\section*{Threshold beam energy for knock-on vacancies in a two-dimensional channel}

\subsection*{Problem}

A beam of electrons of mass $m$ and kinetic energy $E$ passes through a monolayer. Describe the creation of a vacancy by the following model.

\begin{itemize}
\item One electron collides elastically with one atom of mass $M$. The atom is at rest before the collision and is treated as free during it, so the total energy and momentum of the pair are conserved.
\item The atom leaves its site if and only if the kinetic energy $T$ that it receives exceeds a displacement energy $E_d$, taken to be independent of the direction of recoil.
\end{itemize}

For carbon in a model graphene sheet, take $M=12$ amu and an assumed displacement energy $E_d=21$ eV. For two model dichalcogenide monolayers, take $M=32$ amu for sulfur and $M=80$ amu for selenium, with the same assumed value $E_d=7$ eV for both. The electron rest energy is $mc^2=511.00$ keV, and the rest energy of one atomic mass unit is 931.49 MeV.

\begin{enumerate}
\item[(a)] Using relativistic kinematics, find the largest energy $T_{\max}$ that an electron of kinetic energy $E$ can transfer to the atom.
\item[(b)] Find the threshold energy for ejection. Reduce it to a simpler form for $m\ll M$ and $E_d\ll Mc^2$, and bound the error of that form.
\item[(c)] Evaluate the threshold for carbon in the graphene model, and compare it with the nonrelativistic result.
\item[(d)] Evaluate the thresholds for sulfur and selenium vacancies. Which of the three atoms can a beam of $E=100$ keV eject, and at which recoil angles?
\end{enumerate}

\subsection*{Solution}

\paragraph{Notation.}
Write the two rest energies as $a=mc^2$ and $B=Mc^2$. All momenta are multiplied by $c$, so that they have the unit of energy. The incoming electron has total energy $W=E+a$ and momentum $\mathbf P$. The recoiling atom has total energy $B+T$ and momentum $\mathbf Q$, at an angle $\varphi$ to $\mathbf P$. The relativistic relation between energy and momentum gives
\begin{equation}
P^2=W^2-a^2=E(E+2a),\qquad Q^2=(B+T)^2-B^2=T(T+2B).
\label{eq:shell}
\end{equation}

\paragraph{(a) Largest energy transfer.}
By the conservation laws, the outgoing electron has total energy $W-T$ and momentum $\mathbf P-\mathbf Q$. Its rest energy is still $a$, so
\begin{equation}
(W-T)^2-\left(P^2-2PQ\cos\varphi+Q^2\right)=a^2 .
\end{equation}
On inserting Eq.~\eqref{eq:shell}, the terms $a^2$ and $T^2$ cancel, which leaves
\begin{equation}
PQ\cos\varphi=T\,(W+B).
\label{eq:angle}
\end{equation}
A transfer $T>0$ therefore requires $\cos\varphi>0$: the atom recoils into the forward hemisphere. Square Eq.~\eqref{eq:angle}, substitute $Q^2=T(T+2B)$ and divide by $T$. The result, $P^2\cos^2\varphi\,(T+2B)=T(W+B)^2$, is linear in $T$ and has the solution
\begin{equation}
T(\varphi)=\frac{2BP^2\cos^2\varphi}{(W+B)^2-P^2\cos^2\varphi}.
\label{eq:Tphi}
\end{equation}
As $\cos^2\varphi$ grows, the numerator rises and the denominator, which is positive because $W>P$, falls. The transfer is thus largest in the head-on collision, $\varphi=0$. There the denominator is $a^2+2BW+B^2=(B+a)^2+2BE$, and
\begin{equation}
T_{\max}=\frac{2BE\,(E+2a)}{(B+a)^2+2BE}.
\label{eq:Tmax}
\end{equation}
The electron is left with the kinetic energy
\begin{equation}
E-T_{\max}=\frac{E\,(B-a)^2}{(B+a)^2+2BE}\ge 0 ,
\end{equation}
so this final state is physically allowed.

\paragraph{(b) Threshold.}
Ejection is possible when $T_{\max}>E_d$. Multiplying this inequality by the denominator of Eq.~\eqref{eq:Tmax} and dividing by $2B$ gives
\begin{equation}
E^2+(2a-E_d)\,E-\frac{E_d\,(B+a)^2}{2B}>0 .
\label{eq:quad}
\end{equation}
The constant term is negative, so the quadratic has one negative and one positive root. For $E>0$ the inequality holds if and only if $E$ exceeds the positive root, which is the threshold $E_{\mathrm{th}}$. The expression under the square root in the solution factorises,
\begin{equation}
\left(a-\frac{E_d}{2}\right)^2+\frac{E_d(B+a)^2}{2B}
=\left(a^2+\frac{BE_d}{2}\right)\left(1+\frac{E_d}{2B}\right),
\end{equation}
and hence
\begin{equation}
E_{\mathrm{th}}=W_0\sqrt{1+\frac{E_d}{2B}}+\frac{E_d}{2}-a,
\qquad W_0=\sqrt{a^2+\frac{BE_d}{2}} .
\label{eq:full}
\end{equation}

For $a\ll B$ and $E\ll B$, the denominator of Eq.~\eqref{eq:Tmax} reduces to $B^2$, so that $E(E+2a)\approx BT_{\max}/2$. The threshold $E_0$ in this approximation satisfies
\begin{equation}
E_0\,(E_0+2a)=\frac{BE_d}{2}.
\label{eq:simple}
\end{equation}
Completing the square gives $E_0=W_0-a$, that is,
\begin{equation}
\boxed{\,E_0=\sqrt{(mc^2)^2+\frac{Mc^2E_d}{2}}-mc^2\,}
\label{eq:E0}
\end{equation}
Both terms under the root have the unit of energy squared, so $E_0$ is an energy.

To bound the error, subtract Eq.~\eqref{eq:E0} from Eq.~\eqref{eq:full} and use $1<\sqrt{1+x}<1+x/2$ for $x>0$:
\begin{equation}
\frac{E_d}{2}<E_{\mathrm{th}}-E_0<\frac{E_d}{2}\left(1+\frac{W_0}{2B}\right).
\label{eq:abs}
\end{equation}
By Eq.~\eqref{eq:simple}, $E_d/(2E_0)=(E_0+2a)/B$, so the relative error obeys
\begin{equation}
0<\frac{E_{\mathrm{th}}-E_0}{E_0}<\frac{E_0+2a}{B}\left(1+\frac{E_0+a}{2B}\right).
\label{eq:rel}
\end{equation}
Equation~\eqref{eq:simple} also implies $E_0/B<\sqrt{E_d/(2B)}$. The bound therefore tends to zero with $m/M$ and $E_d/(Mc^2)$. Equation~\eqref{eq:E0} holds for a single elastic collision with a free atom initially at rest, with $m\ll M$ and $E_d\ll Mc^2$.

\paragraph{(c) Carbon in the graphene model.}
The rest energy of the atom is $B=11178$ MeV. The two terms under the root in Eq.~\eqref{eq:E0} are
\begin{equation}
a^2=0.26112\ \mathrm{MeV}^2,
\end{equation}
\begin{equation}
\frac{BE_d}{2}=0.11737\ \mathrm{MeV}^2 .
\end{equation}
The square root of their sum is $W_0=615.2$ keV, and the threshold of the model is
\begin{equation}
E_0=615.2\ \mathrm{keV}-511.0\ \mathrm{keV}
=104.2\ \mathrm{keV}.
\end{equation}
Equation~\eqref{eq:full} gives a value higher by 10.5 eV, or 0.010\,\% of $E_0$. At threshold the electron passes the fraction $E_d/E_0$, or 0.020\,\%, of its kinetic energy to the atom. Its speed $v$ follows from $v/c=P/W$:
\begin{equation}
\frac{v}{c}=\sqrt{1-\frac{a^2}{W_0^2}}=0.557.
\end{equation}

The nonrelativistic limit is $E_0\ll 2a$. Dropping $E_0$ beside $2a$ in Eq.~\eqref{eq:simple} gives
\begin{equation}
E_{\mathrm{nr}}=\frac{BE_d}{4a}=\frac{M}{m}\,\frac{E_d}{4}=114.8\ \mathrm{keV}.
\end{equation}
Dividing Eq.~\eqref{eq:simple} by $2aE_0$ shows that
\begin{equation}
\frac{E_{\mathrm{nr}}}{E_0}=1+\frac{E_0}{2a}=1.102,
\end{equation}
so the nonrelativistic formula overestimates this threshold by 10.2\,\%.

\paragraph{(d) Chalcogen vacancies.}
The table lists $E_0$ from Eq.~\eqref{eq:E0} and $T_{\max}$ from Eq.~\eqref{eq:Tmax} at $E=100$ keV. The thresholds rest on the assumed displacement energies and are those of the models.

\begin{center}
\begin{tabular}{lccccc}
\hline
Atom & $M$ (amu) & $E_d$ (eV) & $ME_d$ (amu\,eV) & $E_0$ (keV) & $T_{\max}$ (eV)\\
\hline
C & 12 & 21 & 252 & 104.2 & 20.07\\
S & 32 & 7 & 224 & 93.5 & 7.53\\
Se & 80 & 7 & 560 & 211.5 & 3.01\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:E0} depends on the atom through the product $ME_d$ and increases with it. Sulfur has the smallest product and hence the lowest threshold, although it is heavier than carbon. Selenium, with the same $E_d$ as sulfur and a larger mass, has the highest. At 100 keV, $T_{\max}$ exceeds $E_d$ for sulfur and falls short of it for carbon and selenium. The beam can thus create sulfur vacancies, but cannot eject carbon or selenium in these models.

The plot below shows $T_{\max}/E_d$ from Eq.~\eqref{eq:Tmax} against the beam energy, with the assumed $E_d=21$ eV for carbon and $E_d=7$ eV for sulfur and selenium. Each curve crosses 1 at the threshold of its atom: 93.5 keV for sulfur, 104.2 keV for carbon and 211.5 keV for selenium. The 100 keV beam lies in the narrow window between the first two thresholds, where only sulfur is ejected.

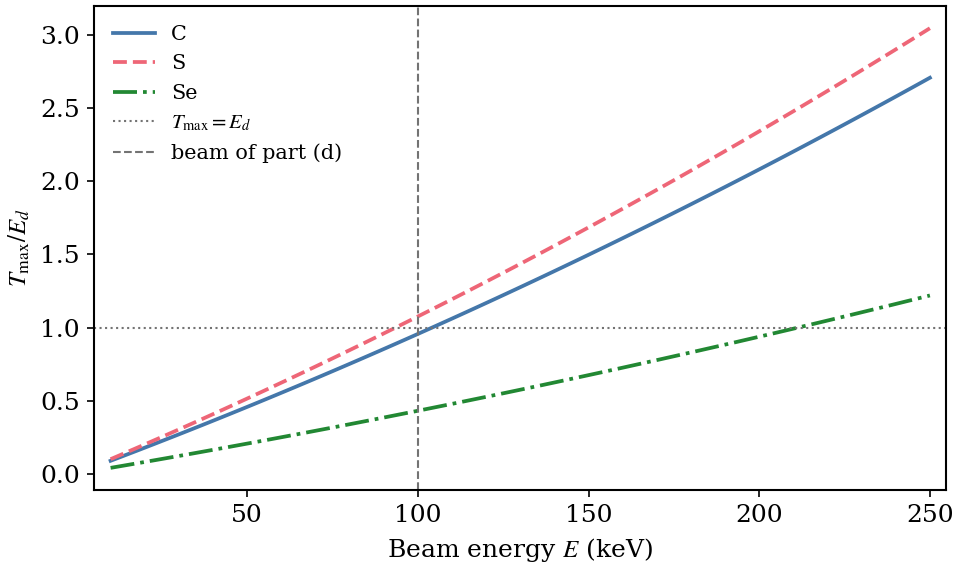

By Eq.~\eqref{eq:Tphi}, $T$ decreases as $\varphi$ goes from $0$ to $\pi/2$. The ejected atoms therefore recoil within a cone $\varphi<\varphi_c$ about the beam direction, where $T(\varphi_c)=E_d$. Setting $T=E_d$ in Eq.~\eqref{eq:angle} gives
\begin{equation}
\cos\varphi_c=\frac{W+B}{P}\sqrt{\frac{E_d}{E_d+2B}} .
\end{equation}
For sulfur, $B=29808$ MeV and $E_d=7$ eV, while the beam has $W=611.0$ keV and $P=335.0$ keV. Then $\cos\varphi_c=0.9643$, and a sulfur atom is ejected when its recoil angle satisfies
\begin{equation}
\varphi<\varphi_c=15.4^\circ .
\end{equation}